# Hexagonal packing limit of surface ligands

Ligands that stand in one layer on a flat surface, each occupying a disc of van der Waals radius $r$, have an areal number density of at most $1/(2\sqrt3\,r^2)$. When a precursor $\mathrm{ML}_n$ adsorbs on a surface free of hydroxyl groups and all its ligands remain in that layer, the metal uptake per unit area is at most $1/n$ of this density.

## Premises and conventions

M denotes a metal atom, L a ligand, and $\mathrm{ML}_n$ a precursor molecule with one metal atom and $n$ identical ligands. One cycle of atomic layer deposition consists of a precursor pulse and a co-reactant pulse, each followed by a purge. Ligands and added metal atoms are counted after the precursor pulse and its purge.

**P1. Flat surface.** The surface is a plane square of side $\ell$. The centre of every ligand, projected on the plane, lies in this square. A ligand may overhang the edge.

**P2. Upright rigid ligands in one layer.** Each ligand on the surface is a rigid circular cylinder whose axis is normal to the plane. Its footprint is a disc of radius $r$, the van der Waals radius of the ligand. Footprints may touch but do not overlap, whether the ligands are bound to the same metal atom, to different metal atoms or to the substrate. The footprint centres $\mathbf x_i$ therefore satisfy

$$
|\mathbf x_i-\mathbf x_j|\ge 2r\qquad(i\ne j). \tag{1}
$$

**P3. Ligand supply.** The surface carries no ligands before the pulse. Each metal atom arrives with $n$ ligands. A metal atom that leaves again does so as an intact molecule $\mathrm{ML}_n$, and such a molecule is not counted.

**P4. Ligand release.** The sole route by which a ligand leaves without a metal atom is exchange with a surface hydroxyl group,

$$
\text{surface–OH}+\mathrm{ML}_n\;\longrightarrow\;\text{surface–O–}\mathrm{ML}_{n-1}+\mathrm{HL}\,(\text{gas}),
$$

or the same reaction of a ligand that is already on the surface. Each such event consumes one hydroxyl group and removes one ligand. No hydroxyl groups form during the precursor pulse.

**P5. Completion of the cycle.** The co-reactant pulse removes all ligands, neither adds nor removes metal, and restores the surface to the state it had before the precursor pulse. The added metal becomes part of a film with a uniform number density $\rho_{\mathrm M}$ of metal atoms per unit volume.

Four counts describe the pulse. $N_{\mathrm L}$ is the number of ligands on the surface, $N_{\mathrm M}$ the number of metal atoms added, $N_{\mathrm{OH}}$ the number of hydroxyl groups present before the pulse, and $N_{\mathrm{out}}$ the number of ligands released as HL. The corresponding areal densities are the limits for a large surface,

$$
c_X=\lim_{\ell\to\infty}\frac{N_X}{\ell^2},\qquad X=\mathrm L,\ \mathrm M,\ \mathrm{OH},\ \mathrm{out},
$$

and these limits are taken to exist. The density $c_{\mathrm M}$ is called the metal uptake. A surface is called OH-free when $N_{\mathrm{OH}}=0$. Angles are in radians.

## Statement

**Theorem 1 (packing limit).** Under P1 and P2, every arrangement of ligands, ordered or disordered, obeys

$$
N_{\mathrm L}\le\frac{\ell^2+4R\ell+\pi R^2}{2\sqrt3\,r^2},\qquad R=\frac{2r}{\sqrt3}. \tag{2}
$$

The areal density of ligands consequently obeys

$$
c_{\mathrm L}\le c_{\mathrm{L,max}}=\frac{1}{2\sqrt3\,r^2}. \tag{3}
$$

The hexagonal lattice of touching discs attains this density. Its footprints cover the fraction $\pi/(2\sqrt3)$ = 0.9069 of the plane.

**Theorem 2 (metal uptake).** Under P1 to P4,

$$
c_{\mathrm M}\le\frac{c_{\mathrm{L,max}}+c_{\mathrm{OH}}}{n}. \tag{4}
$$

On an OH-free surface this becomes

$$
c_{\mathrm M}\le\frac{c_{\mathrm{L,max}}}{n}=\frac{1}{2\sqrt3\,n\,r^2}, \tag{5}
$$

and no smaller bound follows from these premises.

**Corollary (growth per cycle).** Under P1 to P5, the thickness $g$ added in one cycle on an OH-free surface obeys

$$
g\le g_{\max}=\frac{c_{\mathrm{L,max}}}{n\,\rho_{\mathrm M}}=\frac{1}{2\sqrt3\,n\,r^2\rho_{\mathrm M}}. \tag{6}
$$

## Proof of Theorem 1

The footprints do not overlap and all lie in a square of side $\ell+2r$, so their number is finite. An upper bound on this number follows if each ligand can be assigned a region of its own whose area has a known lower bound. Steps 1 to 6 construct such regions from the auxiliary radius $R=2r/\sqrt3$, which satisfies $r<R<2r$ and $3R^2=4r^2$.

### Step 1. No point is closer than $R$ to three centres

Suppose that a point $P$ of the plane lies at a distance smaller than $R$ from each of three different centres. The point $P$ cannot be one of these centres, because the other two would then be closer to that centre than $R<2r$, contrary to (1). Three rays therefore run from $P$ to the three centres.

The rays divide the full angle $2\pi$ into three parts. The smallest part, $\gamma$, is at most $2\pi/3$, so that $\cos\gamma\ge-\tfrac12$. Let $u$ and $v$ be the distances from $P$ to the two centres whose rays enclose $\gamma$. By the law of cosines, the distance $d$ between these two centres satisfies

$$
d^2=u^2+v^2-2uv\cos\gamma\le u^2+v^2+uv.
$$

Both $u$ and $v$ are smaller than $R$, so each of the three terms on the right is smaller than $R^2$, and

$$
d^2<3R^2=4r^2.
$$

This contradicts (1). Hence no point of the plane is closer than $R$ to three centres.

The radius $R$ is the largest one with this property. The centres of three mutually touching discs form an equilateral triangle of side $2r$, and its centroid lies at the distance $2r/\sqrt3=R$ from each of them.

### Step 2. Each ligand is assigned a cell

Let $D_i$ be the open disc of radius $R$ about $\mathbf x_i$. The cell $K_i$ of ligand $i$ is defined as the set of those points of $D_i$ that are strictly closer to $\mathbf x_i$ than to any other centre:

$$
K_i=\{\mathbf x:\ |\mathbf x-\mathbf x_i|<R\ \text{ and }\ |\mathbf x-\mathbf x_i|<|\mathbf x-\mathbf x_j|\ \text{ for all } j\ne i\}.
$$

Two different cells have no point in common. A point of both $K_i$ and $K_j$ would have to be strictly closer to $\mathbf x_i$ than to $\mathbf x_j$ and also strictly closer to $\mathbf x_j$ than to $\mathbf x_i$. The area of $K_i$ is written $A_i$.

### Step 3. A cell is a disc with circular segments removed

Fix the ligand $i$, and let $d_j=|\mathbf x_j-\mathbf x_i|$ be the distance to another centre. The points that are at least as close to $\mathbf x_j$ as to $\mathbf x_i$ form a half-plane. Its edge is the perpendicular bisector of the line joining the two centres, and it passes $\mathbf x_i$ at the distance $d_j/2$.

If $d_j\ge2R$, this half-plane does not meet $D_i$, and ligand $j$ removes nothing from the cell. If $d_j<2R$, ligand $j$ is called a near neighbour of $i$. The bisector then cuts $D_i$ along a chord, and the half-plane removes the circular segment $S_j$ that lies on and beyond this chord. The cell $K_i$ is what remains of $D_i$ after the segments of all near neighbours have been removed.

Let $2\theta_j$ be the angle that the chord subtends at $\mathbf x_i$. The centre $\mathbf x_i$, the midpoint of the chord and one end of the chord form a right triangle with hypotenuse $R$. Its side adjacent to the angle $\theta_j$ has length $d_j/2$. With (1),

$$
\cos\theta_j=\frac{d_j}{2R}\ge\frac{r}{R}=\frac{\sqrt3}{2}.
$$

The cosine decreases between $0$ and $\pi/2$, so that

$$
0<\theta_j\le\frac{\pi}{6}. \tag{7}
$$

The upper value $\pi/6$ belongs to $d_j=2r$, that is, to a neighbour whose footprint touches that of ligand $i$.

### Step 4. The segments do not overlap

Suppose that a point belongs to two segments $S_j$ and $S_k$ of the same disc $D_i$. As a point of $D_i$ it is closer than $R$ to $\mathbf x_i$. As a point of $S_j$ and of $S_k$ it is at least as close to $\mathbf x_j$ and to $\mathbf x_k$ as it is to $\mathbf x_i$. It is then closer than $R$ to three centres, which Step 1 excludes. The segments are therefore disjoint.

Each segment borders on an arc of the circle of radius $R$, and this arc spans the angle $2\theta_j$. Two such arcs cannot share an interior point. Such a point would lie strictly beyond both bisectors, and so would all points of $D_i$ sufficiently close to it; those points would belong to both segments. The arcs thus fit side by side on one circle, and their angles add up to at most $2\pi$. For the sum $\Theta$ of the half-angles this gives

$$
\Theta=\sum_j\theta_j\le\pi, \tag{8}
$$

where the sum runs over the near neighbours of ligand $i$. For a ligand without near neighbours, $\Theta=0$.

### Step 5. The area of a cell

The segment $S_j$ is a circular sector with a triangle taken away. The sector has the opening angle $2\theta_j$ and the area $R^2\theta_j$. The triangle has the chord of length $2R\sin\theta_j$ as its base and the height $R\cos\theta_j$, so its area is $R^2\sin\theta_j\cos\theta_j$. The area of the segment is the difference,

$$
|S_j|=R^2\left(\theta_j-\sin\theta_j\cos\theta_j\right)=R^2\left(\theta_j-\tfrac12\sin2\theta_j\right).
$$

Because the segments are disjoint, their areas can be subtracted one by one from the area $\pi R^2$ of $D_i$:

$$
A_i=R^2\Big[\pi-\Theta+\sum_j\tfrac12\sin2\theta_j\Big]. \tag{9}
$$

In this expression $R^2(\pi-\Theta)$ is the total area of the sectors that no chord cuts. The remaining sum is the total area of the triangles between $\mathbf x_i$ and the chords.

### Step 6. The smallest possible cell

Consider $f(\theta)=\tfrac12\sin2\theta$ on the interval $0\le\theta\le\pi/6$, which by (7) contains all the half-angles. Its second derivative, $f''(\theta)=-2\sin2\theta$, is negative for $0<\theta\le\pi/6$. The function is therefore strictly concave and lies above the straight line through its two end points. The end values are $f(0)=0$ and $f(\pi/6)=\sqrt3/4$, so

$$
\tfrac12\sin2\theta\ge\kappa\,\theta,\qquad \kappa=\frac{\sqrt3/4}{\pi/6}=\frac{3\sqrt3}{2\pi}, \tag{10}
$$

with equality at the two end points and strict inequality between them. The slope is $\kappa$ = 0.8270, which is smaller than 1.

Applying (10) to every term of the sum in (9) gives

$$
A_i\ge R^2\left[\pi-\Theta+\kappa\Theta\right]=R^2\left[\pi-(1-\kappa)\Theta\right].
$$

Since $1-\kappa$ is positive, the right side decreases as $\Theta$ grows. By (8) it is no smaller than its value at $\Theta=\pi$, which is $\kappa\pi R^2$. Inserting $\kappa$ and $R^2=4r^2/3$ yields

$$
A_i\ge\kappa\pi R^2=\frac{3\sqrt3}{2}\cdot\frac{4r^2}{3}=2\sqrt3\,r^2. \tag{11}
$$

Equality in (11) requires equality in both estimates. The first requires $\theta_j=\pi/6$ for every near neighbour, and the second requires $\Theta=\pi$. Together they mean that there are six near neighbours, that each touches ligand $i$, and that their six arcs fill the circle. The cell is then a regular hexagon with circumradius $R$ and inradius $r$. Conversely, this hexagon consists of six triangles of base $R$ and height $r$, and its area is $3Rr=2\sqrt3\,r^2$. A cell thus has the smallest area if and only if its ligand touches six others.

### Step 7. Summation over the cells

By P1 every centre lies in the square of side $\ell$, and by Step 2 every point of a cell lies within the distance $R$ of its centre. All cells are therefore contained in the region of points within the distance $R$ of the square. This region consists of the square itself, four rectangles of sides $\ell$ and $R$ along the edges, and four quarter discs of radius $R$ at the corners. Its area is $\ell^2+4R\ell+\pi R^2$.

The cells are disjoint, so the sum of their areas cannot exceed the area of the region that contains them. With (11) for each of the $N_{\mathrm L}$ cells,

$$
2\sqrt3\,r^2N_{\mathrm L}\le\sum_iA_i\le\ell^2+4R\ell+\pi R^2.
$$

Division by $2\sqrt3\,r^2$ proves (2). A further division by $\ell^2$ gives

$$
\frac{N_{\mathrm L}}{\ell^2}\le\frac{1}{2\sqrt3\,r^2}\left(1+\frac{4R}{\ell}+\frac{\pi R^2}{\ell^2}\right). \tag{12}
$$

At fixed $r$ the bracket tends to 1 as $\ell\to\infty$, which proves the inequality (3). No step has assumed that the arrangement is periodic.

### Step 8. The hexagonal lattice attains the bound

Place the centres at those points $p\,\mathbf a_1+q\,\mathbf a_2$ that lie in the square, with integers $p$ and $q$ and

$$
\mathbf a_1=(2r,\,0),\qquad \mathbf a_2=(r,\,\sqrt3\,r).
$$

The difference of two lattice points is again a vector of this form, and its squared length is

$$
|p\,\mathbf a_1+q\,\mathbf a_2|^2=(2p+q)^2r^2+3q^2r^2=4r^2\left(p^2+pq+q^2\right).
$$

The middle expression shows that this is positive unless $p=q=0$. The last bracket is then a positive integer and hence at least 1. The lattice therefore satisfies (1).

The parallelograms spanned by $\mathbf a_1$ and $\mathbf a_2$ tile the plane, with one lattice point for each parallelogram. The area of one of them is the determinant of the two vectors,

$$
A_0=2r\cdot\sqrt3\,r=2\sqrt3\,r^2.
$$

The parallelograms that cross the edge of the square lie in a strip of fixed width along that edge, so their number grows at most in proportion to $\ell$. The number of lattice points in the square thus differs from $\ell^2/A_0$ by an amount that vanishes after division by $\ell^2$ in the limit $\ell\to\infty$. The density of the lattice is $1/A_0=c_{\mathrm{L,max}}$. Each footprint has the area $\pi r^2$, so the covered fraction of the plane is $\pi r^2/A_0=\pi/(2\sqrt3)$, whatever the value of $r$. This completes the proof of Theorem 1.

## Proof of Theorem 2

### Step 9. The ligand balance

By P3 the surface starts without ligands, and the $N_{\mathrm M}$ added metal atoms bring $nN_{\mathrm M}$ ligands with them. By P4 each of these ligands either remains on the surface or has left as HL. Hence $nN_{\mathrm M}=N_{\mathrm L}+N_{\mathrm{out}}$, or, in densities,

$$
n\,c_{\mathrm M}=c_{\mathrm L}+c_{\mathrm{out}}. \tag{13}
$$

This balance counts a ligand in the same way whether it stays on its metal atom or moves to another surface atom when the molecule dissociates.

Each released ligand consumes one hydroxyl group, and no hydroxyl groups form during the pulse. Therefore $c_{\mathrm{out}}\le c_{\mathrm{OH}}$. Theorem 1 gives $c_{\mathrm L}\le c_{\mathrm{L,max}}$. Inserting both inequalities in (13) and dividing by $n$ proves (4). Equality holds when the remaining ligands have the density $c_{\mathrm{L,max}}$ and the released ligands have the density $c_{\mathrm{OH}}$.

On an OH-free surface no ligand is released, so that $c_{\mathrm{out}}=0$ and $c_{\mathrm M}=c_{\mathrm L}/n$. Theorem 1 then gives (5). The precursor dose, the temperature and the order in which molecules arrive have not entered the argument. The bound holds for any values of them at which P1 to P4 are satisfied.

### Step 10. The premises allow no smaller bound

Take the lattice of Step 8 and divide each row parallel to $\mathbf a_1$ into groups of $n$ consecutive sites. Assign one metal atom to each complete group, and leave empty the fewer than $n$ sites that remain at the end of a row. The number of rows grows in proportion to $\ell$, so the empty sites do not change the limiting density.

The premises place no condition on the positions of the metal atoms. This arrangement therefore satisfies P1 to P4 on an OH-free surface, and it has $c_{\mathrm M}=c_{\mathrm{L,max}}/n$. Any smaller bound would exclude an arrangement that the premises allow. This completes the proof of Theorem 2.

## Proof of the corollary

By P5, all metal atoms added in the precursor pulse end up in the film. A layer of thickness $g$ contains $\rho_{\mathrm M}g$ metal atoms per unit area, so that

$$
g=\frac{c_{\mathrm M}}{\rho_{\mathrm M}}.
$$

Inserting (5) proves (6). Because P5 restores the starting surface, the same bound holds in each cycle. A film of thickness $H$ therefore needs at least $H/g_{\max}$ cycles.

If the film has the mass density $\rho_{\mathrm f}$ and contains the mass $m_{\mathrm f}$ for each metal atom, then $\rho_{\mathrm M}=\rho_{\mathrm f}/m_{\mathrm f}$, and (6) takes the form

$$
g_{\max}=\frac{m_{\mathrm f}}{2\sqrt3\,n\,r^2\rho_{\mathrm f}}. \tag{14}
$$

## Consequences

**Mass gain.** On an OH-free surface every adsorbed molecule leaves its whole mass $m_{\mathrm p}$ on the surface. The mass gain per unit area in the precursor pulse is $\mu=m_{\mathrm p}c_{\mathrm M}$, and by (5)

$$
\mu\le\mu_{\max}=\frac{m_{\mathrm p}\,c_{\mathrm{L,max}}}{n}. \tag{15}
$$

**Release required by a given uptake.** Solving (13) for $c_{\mathrm{out}}$ and using (3) gives

$$
c_{\mathrm{out}}\ge n\,c_{\mathrm M}-c_{\mathrm{L,max}}.
$$

Under P1 to P4, an uptake above $c_{\mathrm{L,max}}/n$ thus implies that ligands have been released. The starting surface must then have carried hydroxyl groups at a density of at least $n\,c_{\mathrm M}-c_{\mathrm{L,max}}$.

**Ligands at unequal heights.** Replace P2 by the premise that the ligands are rigid spheres of radius $r$ whose centres differ in height by at most $\Delta$, where $0\le\Delta<2r$. Two centres with the lateral separation $s$ and the height difference $z$ satisfy $s^2+z^2\ge4r^2$. Since $|z|\le\Delta$, it follows that

$$
s\ge2r_\Delta,\qquad r_\Delta=\sqrt{r^2-\Delta^2/4}.
$$

The projected centres obey (1) with $r_\Delta$ in place of $r$. Steps 1 to 7 use P2 through (1) alone, so they carry over and give

$$
c_{\mathrm L}\le\frac{1}{2\sqrt3\,r_\Delta^2}=\frac{c_{\mathrm{L,max}}}{1-\Delta^2/(4r^2)}. \tag{16}
$$

The balance (13) is unchanged, so the uptake on an OH-free surface is at most $1/n$ of the right side. For $\Delta=0$, (16) reduces to (3): spheres with their centres in one plane obey the same limit as upright cylinders.

## Numerical illustration: chloride ligands left by TiCl₄

Consider a model surface that is flat and OH-free and is exposed to TiCl₄, so that $n$ = 4. All four chloride ligands of each adsorbed molecule are taken to remain in one layer, as P2 requires. Their van der Waals radius is given the assumed value $r$ = 0.18 nm. The cycle is completed according to P5, and the model film has the composition TiO₂ and an assumed mass density $\rho_{\mathrm f}$ = 4.0 g/cm³. All results below belong to this model and rest on its assumed parameters.

The atomic masses are given as 47.867 amu for Ti, 15.999 amu for O and 35.45 amu for Cl. The precursor molecule then has the mass $m_{\mathrm p}$ = 189.67 amu, and the film contains $m_{\mathrm f}$ = 79.86 amu for each titanium atom. The number density of titanium in the film is $\rho_{\mathrm M}$ = 30.2 nm⁻³.

| Quantity | Formula | Value |
|---|---|---|
| Smallest distance between chloride centres | $2r$ | 0.360 nm |
| Smallest area per chloride ligand | $2\sqrt3\,r^2$ | 0.112 nm² |
| Largest chloride density | Eq. (3) | 8.91 nm⁻² |
| Smallest area per added titanium atom | $2\sqrt3\,n\,r^2$ | 0.449 nm² |
| Largest titanium uptake | Eq. (5) | 2.23 nm⁻² |
| Largest mass gain in the TiCl₄ pulse | Eq. (15) | 7.02 × 10⁻⁸ g/cm² |
| Largest growth per cycle | Eq. (14) | 0.0738 nm |

Define the thickness of one monolayer as the edge of the cube that contains one titanium atom of the film, $\rho_{\mathrm M}^{-1/3}$ = 0.321 nm. The largest growth per cycle is 0.230 of this thickness, which is less than a quarter of a monolayer. A film of thickness $H$ = 10 nm needs at least 136 cycles.

On a finite square of side $\ell$ = 20 nm, the bracket in (12) equals 1.042. Equation (2) then allows at most 3713 chloride ligands, and the balance of Step 9 allows at most 928 titanium atoms. The lattice of Step 8, with one site at a corner and its rows parallel to an edge, places 3640 centres in this square. This count respects (2) and exceeds $c_{\mathrm{L,max}}\ell^2$ = 3564, so the edge terms of (2) cannot be dropped for a finite surface.

If the chloride ligands are instead spheres whose centres spread in height over an assumed $\Delta$ = 0.1 nm, (16) raises the bound on the titanium uptake to 2.41 nm⁻². If they stay in one layer and the starting surface carries an assumed hydroxyl density $c_{\mathrm{OH}}$ = 4 nm⁻², the release of HCl raises the bound, by (4), to 3.23 nm⁻². With one layer and no hydroxyl groups, the model surface holds at most 8.91 chloride ligands per nm² and takes up at most 2.23 titanium atoms per nm² in one pulse.

The largest titanium uptake is plotted against the ligand radius $r$ for these three cases, with $n$ = 4 held fixed and the assumed chloride radius $r$ = 0.18 nm marked. For one layer on an OH-free surface the bound falls as $1/r^2$. A height spread of $\Delta$ = 0.1 nm raises it mainly for small ligands, whereas a hydroxyl density of $c_{\mathrm{OH}}$ = 4 nm⁻² adds the same amount, $c_{\mathrm{OH}}/n$ = 1 nm⁻², at every radius.

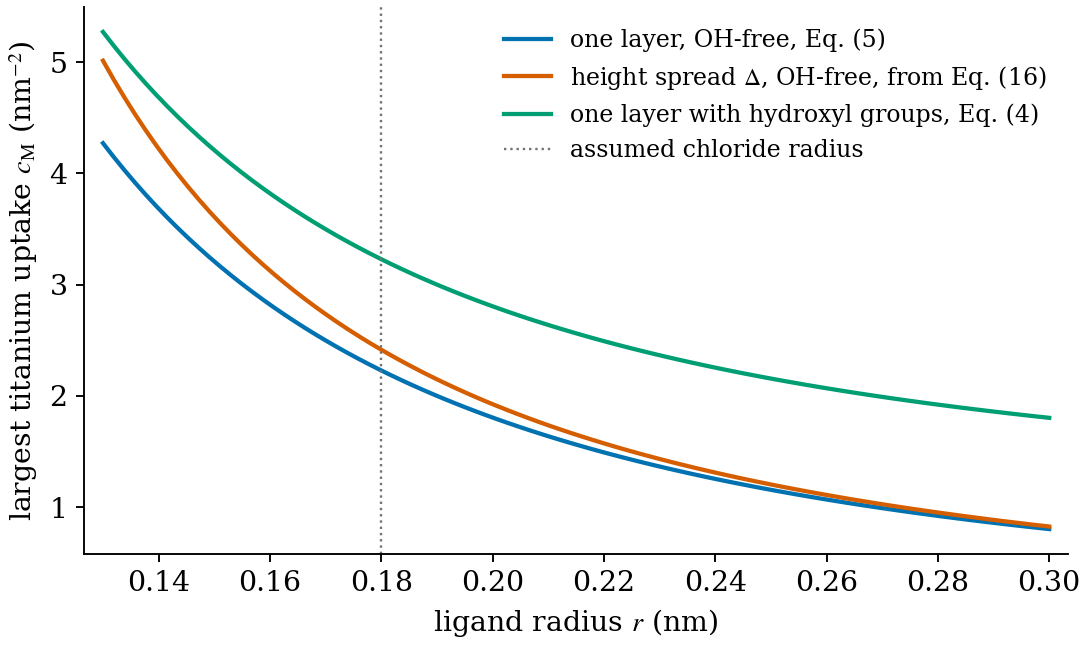

